\section*{Two capacitors from image-rejection readings}

\textbf{Lecturer:} Take a quadrature generator for 28~GHz, made of two four-phase RC stages with metal-insulator-metal capacitors. In stage $k$, a resistor $R_k$ joins input $n$ to output $n$, and a capacitor $C_k$ joins input $n-1$ to output $n$, with $n$ counted modulo 4. The four branches of a stage are identical. Ideal voltage sources drive the inputs, and equal admittances $Y_L$ to ground load the outputs.

With time factor $e^{j\omega t}$, the drive is $V_n=Ve^{-j\sigma n\pi/2}$, where $\sigma=-1$ is the wanted sequence and $\sigma=+1$ the image. Let $T_\sigma$ be the ratio of output to input phasor on the same phase, and define $q=T_+/T_-$ and the rejection $A=-20\log_{10}|q|$ in dB. These readings are made up for the exercise:

\begin{center}
\begin{tabular}{cccc}
Reading & $f$ (GHz) & $A$ (dB) & $T_+$ relative to $T_-$\\ \hline
$a$ & 20 & 32.4 & in phase\\
$b$ & 28 & 46.6 & in antiphase\\
$c$ & 36 & 40.1 & in phase
\end{tabular}
\end{center}

The values of $A$ are rounded to one decimal. Their errors are independent, with standard deviation $s=$ 0.3~dB, rounding included. Both stages have $R_k=R=$ 100~$\Omega$, taken as exact. Find the capacitors.

\textbf{Student:} You'll multiply two single-stage formulas. But the second stage loads the first, so that can't be right.

\textbf{Lecturer:} Then let's keep the loading. Let $U$ be the voltage between the stages and $W$ the output, both on phase 0. Within a sequence, stepping back one phase multiplies by $j\sigma$ and stepping forward by $-j\sigma$. With $G_k=1/R_k$ and $y_k=G_k+j\omega C_k$, the current balances are
\begin{equation}
\begin{aligned}
(y_1+y_2)U-(G_2+\sigma\omega C_2)W&=(G_1-\sigma\omega C_1)V,\\
(y_2+Y_L)W&=(G_2-\sigma\omega C_2)U.
\end{aligned}
\end{equation}
Eliminating $U$ gives
\begin{equation}
T_\sigma=\frac{(G_1-\sigma\omega C_1)(G_2-\sigma\omega C_2)}{(y_1+y_2)(y_2+Y_L)-(G_2^2-\omega^2C_2^2)} .
\end{equation}

\textbf{Student:} So the loading is there, in the denominator.

\textbf{Lecturer:} Yes, but the denominator doesn't contain $\sigma$, so it cancels in $q$. With pole frequencies $f_k=1/(2\pi R_kC_k)$,
\begin{equation}
q(f)=\frac{(f-f_1)(f-f_2)}{(f+f_1)(f+f_2)} .
\end{equation}
The ratio of wanted to image response is $1/|q|$, the product of the two single-stage ratios.

\textbf{Student:} Fine, but two logarithms of a rational function? That needs a numerical fit.

\textbf{Lecturer:} Not with the signs from the table. Set $S=f_1+f_2$ and $P=f_1f_2$. At reading $i$, $q_i=\pm10^{-A_i/20}$, with plus for in phase and minus for antiphase. Then
\begin{equation}
u_i\equiv\frac{1-q_i}{1+q_i}=\frac{Sf_i}{f_i^2+P},
\end{equation}
which is linear in $S$ and $P$ once multiplied out. Readings $a$ and $b$ give
\begin{equation}
P=f_af_b\,\frac{u_bf_b-u_af_a}{u_af_b-u_bf_a},\qquad
S=\frac{u_a(f_a^2+P)}{f_a},
\end{equation}
\begin{equation}
f_{1,2}=\tfrac12\left(S\mp\sqrt{S^2-4P}\right).
\end{equation}
The poles are $f_1=$ 24.55~GHz and $f_2=$ 32.29~GHz.

\textbf{Student:} Two decimals from readings with errors of 0.3~dB? I don't believe them.

\textbf{Lecturer:} Then propagate the errors. Differentiating $A$ at reading $i$ gives
\begin{equation}
J_{ik}=\frac{\partial A_i}{\partial f_k}=\frac{40}{\ln 10}\,\frac{f_i}{f_i^2-f_k^2}.
\end{equation}
To first order, $\delta A_i=J_{i1}\delta f_1+J_{i2}\delta f_2$. Inverting this for $a$ and $b$, with $D=J_{a1}J_{b2}-J_{a2}J_{b1}$,
\begin{equation}
\delta f_1=\frac{J_{b2}\,\delta A_a-J_{a2}\,\delta A_b}{D},\qquad
\delta f_2=\frac{J_{a1}\,\delta A_b-J_{b1}\,\delta A_a}{D}.
\end{equation}
Independent errors add in squares:
\begin{equation}
s_1=\frac{s}{|D|}\sqrt{J_{a2}^2+J_{b2}^2},\qquad
s_2=\frac{s}{|D|}\sqrt{J_{a1}^2+J_{b1}^2}.
\end{equation}
The standard deviations are $s_1=$ 0.13~GHz and $s_2=$ 0.20~GHz.

\textbf{Student:} Would closer poles be harder to separate?

\textbf{Lecturer:} Written out,
\begin{equation}
D=\left(\frac{40}{\ln10}\right)^2
\frac{f_af_b(f_a^2-f_b^2)(f_2^2-f_1^2)}
{(f_a^2-f_1^2)(f_a^2-f_2^2)(f_b^2-f_1^2)(f_b^2-f_2^2)} .
\end{equation}
Hold $f_a\ne f_b$ fixed, away from the poles, and let $f_2\to f_1$. Then $D\to0$ while the square roots stay nonzero, so the first-order errors grow without bound.

\textbf{Student:} You fitted two numbers to two readings. That would agree with itself anyway.

\textbf{Lecturer:} So use reading $c$ as the test. The fitted poles predict 39.76~dB there, and reading minus prediction is $r=$ 0.34~dB. The prediction inherits the errors of $a$ and $b$:
\begin{equation}
\begin{aligned}
\delta r&=\delta A_c-w_a\delta A_a-w_b\delta A_b,\\
w_a&=\frac{J_{c1}J_{b2}-J_{c2}J_{b1}}{D},\qquad
w_b=\frac{J_{c2}J_{a1}-J_{c1}J_{a2}}{D}.
\end{aligned}
\end{equation}
Hence $s_r=s\sqrt{1+w_a^2+w_b^2}=$ 0.66~dB. The difference lies within one standard deviation, so reading $c$ gives no ground to reject the two-pole model.

How does the model fixed by $a$ and $b$ run between the readings and on to $c$? The plot shows $q(f)$ with the poles held at $f_1=$ 24.55~GHz and $f_2=$ 32.29~GHz, and the three readings converted to signed $q_i$. The curve passes through $a$ and $b$, changes sign at each pole frequency, and comes close to $c$.

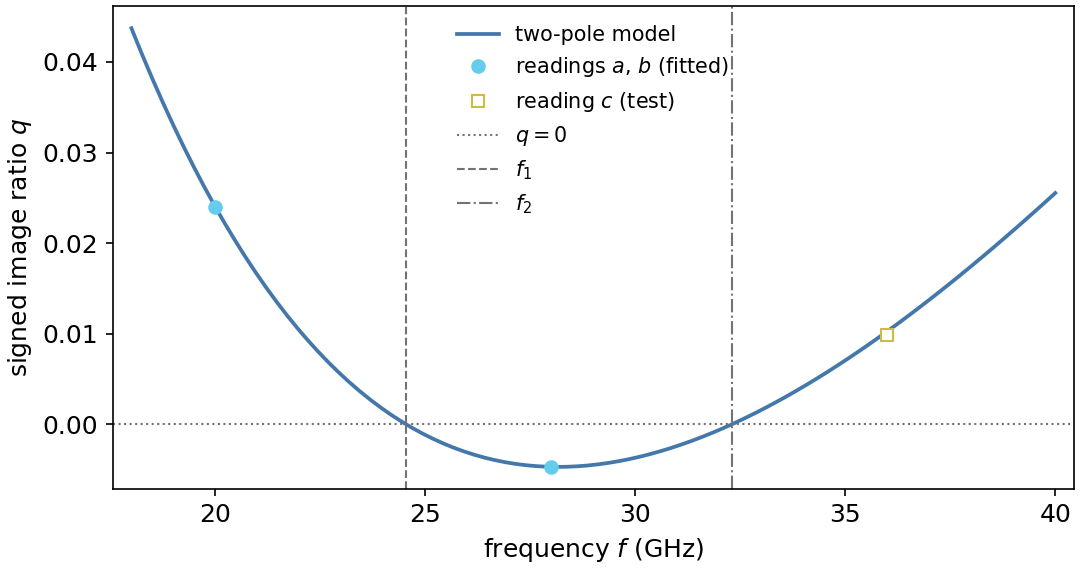

\textbf{Student:} And the capacitors? Which one sits in the first stage?

\textbf{Lecturer:} From $C=1/(2\pi Rf)$, with $R$ exact, $\delta C/C=-\delta f/f$ to first order. The two values are
\begin{equation}
\begin{aligned}
C(f_1)&=(64.8\pm 0.3)\ \mathrm{fF},\\
C(f_2)&=(49.3\pm 0.3)\ \mathrm{fF}.
\end{aligned}
\end{equation}
Swapping $f_1$ and $f_2$ leaves $q$ unchanged. The readings therefore fix the pair of capacitances, but not which stage holds which.